**Question.** A model nearly ferromagnetic intermetallic compound has one isotropic parabolic band with $k_F$ = 1.0 Å⁻¹ and contact repulsion $Un_\uparrow n_\downarrow$. The peak energies $E=\hbar\omega$ of $\mathrm{Im}\,\chi(q,\omega)$ below were made for this exercise and rounded as data are. Their standard errors $s$ are independent; $q$ and $k_F$ carry no error.

| | $q$ (Å⁻¹) | $E$ (meV) | $s$ (meV) |
|---|---|---|---|
| 1 | 0.20 | 10.3 | 0.2 |
| 2 | 0.60 | 46.6 | 0.4 |

Infer $I=UN_s$, the band velocity $v_F$ and the paramagnon mass enhancement, with errors. $N_s$ is the density of states per spin, and $\chi$ is normalised so that $\chi_P=N_s$.

## (a) Peak position [5 marks]

With $u=q/2k_F$, the static Lindhard function is
$$\frac{\chi_0}{N_s}=\frac12+\frac{1-u^2}{4u}\ln\left|\frac{1+u}{1-u}\right|=1-\frac{q^2}{12k_F^2}+\dots$$
At small $q$ and imaginary frequency $i\nu$, with $\nu>0$ and $t=\nu/v_Fq$, the angular average gives $\chi_0/N_s=1-t\arctan(1/t)\to1-\pi t/2$. Continuation $i\nu\to\omega+i0$ turns the last term into $+i\pi\omega/2v_Fq$.

Insert both terms in $\chi=\chi_0/(1-U\chi_0)$. To leading order near $I=1$, with $\delta=1-I>0$ and $x=q^2/12k_F^2$,
$$\chi=\frac{\chi_P}{\delta+x-i\pi\omega/2v_Fq}.$$
Setting $\partial_\omega\mathrm{Im}\,\chi=0$ gives
$$\omega=\frac2\pi v_Fq(\delta+x).$$
At $\delta=0$ this is $\omega\propto q^3$, so $z=3$.

## (b) Inversion [4 marks]

Let $y_i=E_i/q_i$ and $C=2\hbar v_F/\pi$. Then $y_i=C(\delta+x_i)$, hence
$$C=\frac{y_2-y_1}{x_2-x_1},\qquad \delta=\frac{y_1x_2-y_2x_1}{y_2-y_1}.$$

Do the two peaks lie where the dispersion is linear in $q$, or where it is cubic? The plot shows $E=Cq(\delta+x)$ and its two parts for $k_F$ = 1.0 Å⁻¹, with $C$ = 0.98 eV Å and $\delta$ = 0.049 from the inversion. The first peak lies close to the linear part, while the second is well above it but still below the wave vector $q$ = 0.77 Å⁻¹ at which the two parts are equal.

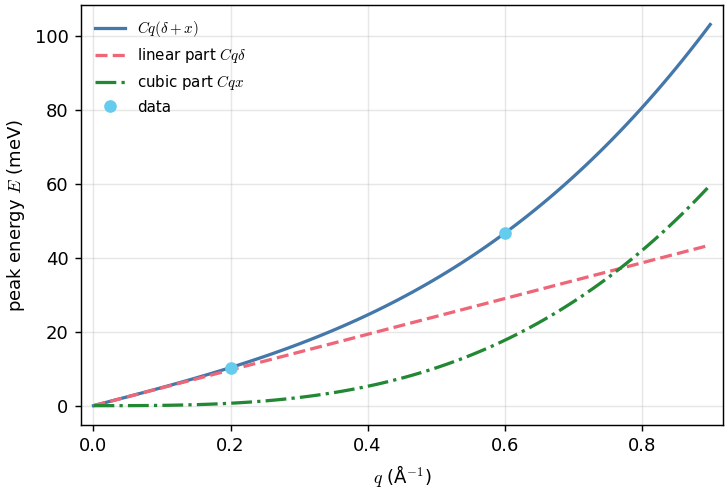

## (c) Mass enhancement [5 marks]

Exchange of the three spin components gives $V=\tfrac32U^2\chi$. Take the self-energy as independent of momentum. Integrating the propagator over band energy gives $-i\pi N_s\,\mathrm{sgn}\,\omega'$, so at zero temperature
$$\Sigma(i\omega)=-\frac{iN_s}{2}\int d\omega'\,\langle V(\omega-\omega')\rangle\,\mathrm{sgn}\,\omega'=-iN_s\int_0^\omega\langle V(\nu)\rangle\,d\nu.$$
Here $V(\nu)$ is taken at imaginary frequency $i\nu$, and $\langle\dots\rangle$ is the Fermi-surface average. At low frequency $\Sigma=-i\omega\lambda$, and $m^*/m=1+\lambda$. The model uses the form of $\chi$ from (a) up to $q=2k_F$, and $UN_s\to1$ in the prefactor:
$$\lambda=\frac32\int_0^{2k_F}\frac{q\,dq}{2k_F^2}\,\frac1{\delta+q^2/12k_F^2}=\frac92\ln\left(1+\frac S3\right),\qquad S=\frac1\delta.$$
For $S\to\infty$, $\lambda\to\frac92(\ln S-\ln3)$: the logarithm has coefficient $9/2$.

## (d) Errors [4 marks]

To first order,
$$\frac{\partial\delta}{\partial y_1}=\frac{y_2(x_2-x_1)}{(y_2-y_1)^2},\qquad \frac{\partial\delta}{\partial y_2}=-\frac{y_1(x_2-x_1)}{(y_2-y_1)^2}.$$
Adding the independent contributions in quadrature,
$$\sigma_\delta=\frac{(\delta+x_1)(\delta+x_2)}{x_2-x_1}\sqrt{\left(\frac{s_1}{E_1}\right)^2+\left(\frac{s_2}{E_2}\right)^2},$$
$$\sigma_C=\frac{\sqrt{(s_1/q_1)^2+(s_2/q_2)^2}}{x_2-x_1},\qquad \sigma_S=\frac{\sigma_\delta}{\delta^2},\qquad \sigma_\lambda=\frac{9\,\sigma_\delta}{2\delta(1+3\delta)}.$$

## Results [2 marks]

| Quantity | Value | Standard error |
|---|---|---|
| $I$ | 0.9508 | 0.0033 |
| $S$ | 20.3 | 1.4 |
| $\hbar v_F$ (eV Å) | 1.54 | 0.07 |
| $m^*/m$ | 10.2 | 0.3 |

The velocity is $v_F$ = 2.34 × 10⁵ m/s.